## The interface condition and its frame

Oxidation replaces silicon by a larger volume of oxide. A moving-boundary solver therefore needs two velocities at the silicon–oxide interface: that of the interface and that of the oxide just made there. I derive both for steam oxidation, in the frame in which the silicon is at rest.

At a point of the interface, let $\mathbf n$ be the unit normal pointing from silicon into oxide. Velocities along $\mathbf n$ are positive. I write $V$ for the normal velocity of the interface, $\mathbf u$ for the velocity of the oxide next to it, and $u_n=\mathbf u\cdot\mathbf n$. An interface that advances into the silicon has $V<0$.

My premises for the interface are these.

1. The silicon is rigid and at rest, with $n_{\rm Si}$ atoms per unit volume.
2. Every silicon atom reached by the interface enters the oxide, which holds $n_{\rm ox}$ formula units SiO$_2$ per unit volume. Both densities are constant.
3. The reaction is $\mathrm{Si}+2\,\mathrm{H_2O}\to\mathrm{SiO_2}+2\,\mathrm{H_2}$. It consumes $kC$ water molecules per unit area and time, where $C$ is the concentration of dissolved, unreacted water on the oxide side and $k$ has the dimension of a velocity.
4. The hydrogen leaves without taking up oxide volume.
5. The oxide is bonded to the silicon, so its tangential velocity at the interface is zero.

Two quantities follow from the densities. The expansion ratio, oxide volume made per silicon volume consumed, is
$$b=\frac{n_{\rm Si}}{n_{\rm ox}},$$
because the silicon atoms are conserved. I take $b>1$. The number of water molecules that must react to make a unit volume of oxide is
$$N=2n_{\rm ox}.$$
Dissolved molecules are counted in $C$ and not in $N$.

## Two balances on a patch of interface

I take a patch of area $A$ and follow it for a time $dt$, in a box whose height shrinks faster than its width. Flow through the sides of the box then drops out, and the balances hold for a smooth curved interface too.

**Silicon consumed.** The interface moves by $V\,dt$ and the silicon does not move. The silicon volume lost is $-VA\,dt$, which contains $-n_{\rm Si}VA\,dt$ atoms.

**Oxide made.** The oxide moves by $u_n\,dt$ while the interface moves by $V\,dt$. The gap opened between the interface and the oxide that touched it at the start is filled with new oxide. Its volume is $(u_n-V)A\,dt$, and it contains $n_{\rm ox}(u_n-V)A\,dt$ silicon atoms.

Conservation of silicon atoms gives
$$n_{\rm ox}(u_n-V)=-n_{\rm Si}V
\quad\Longrightarrow\quad u_n-V=-bV. \tag{1}$$

The new oxide has bound $N(u_n-V)A\,dt$ water molecules, and the reaction has consumed $kCA\,dt$. Hence
$$N(u_n-V)=kC. \tag{2}$$

Equation (2) gives the velocity of the oxide relative to the interface:
$$u_n-V=\frac{kC}{N}. \tag{3}$$
Substitution in (1) gives the interface velocity,
$$V=-\frac{kC}{bN}, \tag{4}$$
and the sum of (3) and (4) gives the oxide velocity relative to the silicon,
$$u_n=\left(1-\frac1b\right)\frac{kC}{N}. \tag{5}$$

With premise 5 the boundary condition for the oxide flow is the vector equation
$$\boxed{\;\mathbf u=\left(1-\frac1b\right)\frac{kC}{N}\,\mathbf n,\qquad V=-\frac{kC}{bN}\;}$$

So the interface enters the silicon at $kC/(bN)$. The new oxide moves away from the resting silicon at $(1-1/b)kC/N$, and away from the moving interface at $kC/N$.

As a count of atoms, $bN=2n_{\rm Si}$, so (4) reads $-n_{\rm Si}V=kC/2$: one silicon atom is consumed for every two water molecules.

The frame matters in code. Suppose I imposed $u_n=kC/N$ in the silicon frame while keeping (4). The oxide made per unit of silicon consumed would be
$$\frac{u_n-V}{-V}=\frac{kC/N+kC/(bN)}{kC/(bN)}=b+1,$$
so each unit volume of consumed silicon would yield one unit volume of oxide too many.

## Level-set form

Let $\phi$ be negative in silicon, zero on the interface and positive in oxide. Then $\mathbf n=\nabla\phi/|\nabla\phi|$. A point that stays on the interface sees $\phi=0$ at all times, so $\partial_t\phi+V|\nabla\phi|=0$. With (4),
$$\frac{\partial\phi}{\partial t}=\frac{kC}{bN}\,|\nabla\phi| .$$

The outer oxide surface is a material surface, since no oxide is made or lost there. If it is the zero level of $\psi$, it obeys
$$\frac{\partial\psi}{\partial t}+\mathbf u\cdot\nabla\psi=0 .$$
Here $\mathbf u$ is the oxide velocity at that surface, which comes from the flow problem with the boxed condition at the interface. The two level sets thus move by different velocities.

## Test on a curved interface

I now add the premise that the oxide is incompressible away from the interface. Consider a long silicon cylinder of initial radius $r_0$, oxidised evenly around its circumference. At a later time the silicon radius is $r_i$ and the outer oxide radius is $R$. There is no axial motion.

The normal $\mathbf n$ points outwards, so $\dot r_i=V$. Incompressibility makes $r\,u_r$ independent of $r$, and the outer surface moves at
$$\dot R=\frac{r_i u_n}{R}.$$
From (1), $u_n=(1-b)V=(1-b)\dot r_i$. Therefore
$$\frac{d(R^2)}{dt}=2r_iu_n=(1-b)\frac{d(r_i^2)}{dt}.$$
Integration from $R=r_i=r_0$ gives
$$R^2-r_0^2=(b-1)(r_0^2-r_i^2),$$
and adding $r_0^2-r_i^2$ to both sides gives
$$R^2-r_i^2=b\,(r_0^2-r_i^2).$$
The oxide cross-section is $b$ times the silicon cross-section consumed, for any history of $C$. The condition needs no curvature correction to conserve silicon.

### What an explicit time step does to this balance

Write $w=kC/N$. An explicit step of length $\Delta t$ uses the radii at its start:
$$r_i'=r_i-\frac{w\Delta t}{b},\qquad
R'=R+\left(1-\frac1b\right)\frac{w r_i\Delta t}{R}.$$
I compare the increase in oxide area with $b$ times the silicon area consumed. The terms linear in $\Delta t$ cancel, and the excess area is
$$\delta=\pi\left(1-\frac1b\right)w^2\Delta t^2
\left[\left(1-\frac1b\right)\frac{r_i^2}{R^2}+\frac1b\right].$$
It is positive for $w>0$. Since $r_i\le R$, the bracket is at most 1. Over a total time $T$ there are $T/\Delta t$ steps, so with $w\le w_{\max}$ the accumulated excess is at most
$$\pi\left(1-\frac1b\right)w_{\max}^2\,T\,\Delta t .$$
The spurious oxide area thus vanishes at least linearly with the step. On a flat interface the same step adds oxide thickness $(u_n-V)\Delta t=-bV\Delta t$, so the volume balance holds for any step length.

## The oxidant boundary condition

The velocities depend on $C$ at the interface, so I also need the condition on the dissolved water. Its flux along $\mathbf n$ in the silicon frame is $-D\,\partial_nC+Cu_n$, where $D$ is its diffusion coefficient. Relative to the moving interface the flux is $-D\,\partial_nC+C(u_n-V)$. I assume that no water enters the silicon, so the flux arriving at the interface equals the consumption:
$$D\,\partial_nC-C(u_n-V)=kC .$$
With (3),
$$D\,\partial_nC=kC\left(1+\frac CN\right). \tag{6}$$
The term $C/N$ supplies the dissolved water that the new oxide carries with it.

## A flat layer

For a flat oxide of thickness $X$, incompressibility makes $u_n$ uniform through the layer. The outer surface therefore rises at the speed (5), and by (3) the thickness grows as
$$\frac{dX}{dt}=\frac{kC_i}{N},$$
where $C_i$ is the value of $C$ at the interface.

Let $y$ be the distance from the interface into the oxide. In the frame of the interface the oxide moves at $w=kC_i/N$. I take the concentration profile as quasi-steady, dropping $\partial_tC$ in this frame. The flux towards the interface is then uniform:
$$D\frac{dC}{dy}-wC=kC_i=wN .$$
Thus $D\,dC/dy=w(N+C)$, whose solution with $C(0)=C_i$ is
$$C(y)=(N+C_i)\,e^{wy/D}-N .$$
At the outer surface I hold the dissolved concentration at $C_s$. This gives
$$C_s=(N+C_i)\exp\!\left(\frac{kC_iX}{ND}\right)-N . \tag{7}$$

For a dilute oxidant I scale $C_s$ and $C_i$ by a common small factor at fixed $N$, $k$, $D$ and $X$. To first order in that factor, (7) becomes
$$C_s=C_i\left(1+\frac{kX}{D}\right)
\quad\Longrightarrow\quad
C_i=\frac{C_s}{1+kX/D}. \tag{8}$$

Now the growth equation reads
$$\left(1+\frac{kX}{D}\right)\frac{dX}{dt}=\frac{kC_s}{N}.$$
Starting from bare silicon, integration gives
$$X+\frac{kX^2}{2D}=\frac{kC_s}{N}\,t .$$
The positive root is
$$X(t)=\frac Dk\left[\sqrt{1+\frac{2k^2C_s t}{ND}}-1\right]. \tag{9}$$

Both velocities, (4) and (5), are proportional to $C_i$, so their ratio does not change during growth. Integrated over time, the interface has entered the silicon by $X/b$ and the outer surface has risen by $(1-1/b)X$. The two distances add up to $X$.

## Numerical illustration: steam on Si(111)

I apply the flat-layer result to a model of a Si(111) wafer in steam at 950 °C, initially bare and oxidised for 3600 s. The face and the temperature enter through the parameters, all of which are assumed:

| Assumed parameter | Value |
|---|---|
| $n_{\rm Si}$ | 5 × 10²² cm$^{-3}$ |
| $n_{\rm ox}$ | 2.2 × 10²² cm$^{-3}$ |
| $C_s$ | 3 × 10¹⁹ cm$^{-3}$ |
| $k$ | 250 nm/s |
| $D$ | 5 × 10⁴ nm$^2$/s |

The densities give $b=$ 2.27 and $N=$ 4.40 × 10²² cm$^{-3}$. Equation (9) gives an oxide thickness $X=$ 334 nm. At that thickness, (8) gives $C_i=$ 1.12 × 10¹⁹ cm$^{-3}$.

The velocities at the end of the step are then:

| Velocity | Expression | Value (nm/s) |
|---|---|---|
| Interface into silicon | $kC_i/(bN)$ | 0.0281 |
| Oxide away from silicon | $(1-1/b)kC_i/N$ | 0.0357 |
| Oxide away from interface | $kC_i/N$ | 0.0638 |

Over the whole step the interface has entered the silicon by 147 nm, and the outer surface has risen by 187 nm above the original silicon surface.

The outer surface rises farther above the original silicon surface than the interface sinks below it. The plot shows both positions along $\mathbf n$ during the oxidation at 950 °C, with $n_{\rm Si}$, $n_{\rm ox}$, $C_s$, $k$ and $D$ fixed at their assumed values. The vertical distance between the curves is the oxide thickness $X$, which grows ever more slowly.

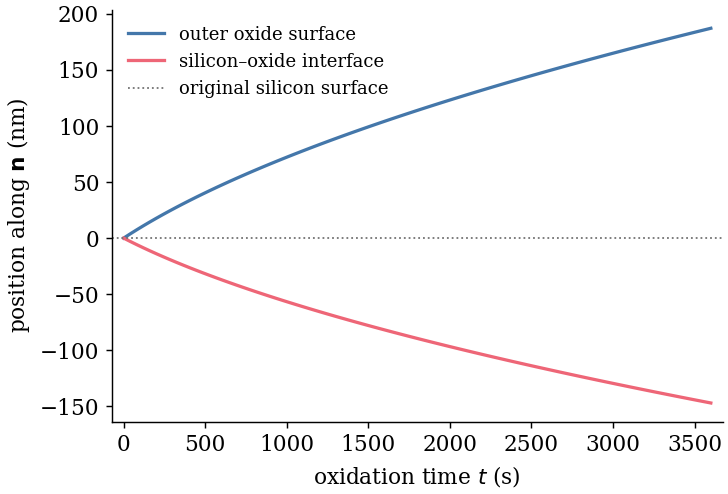

To check the dilute limit, I also solve (7) for $C_i$ at the same thickness. The result is lower than that of (8) by 0.029 percent. These values belong to the model with the assumed parameters.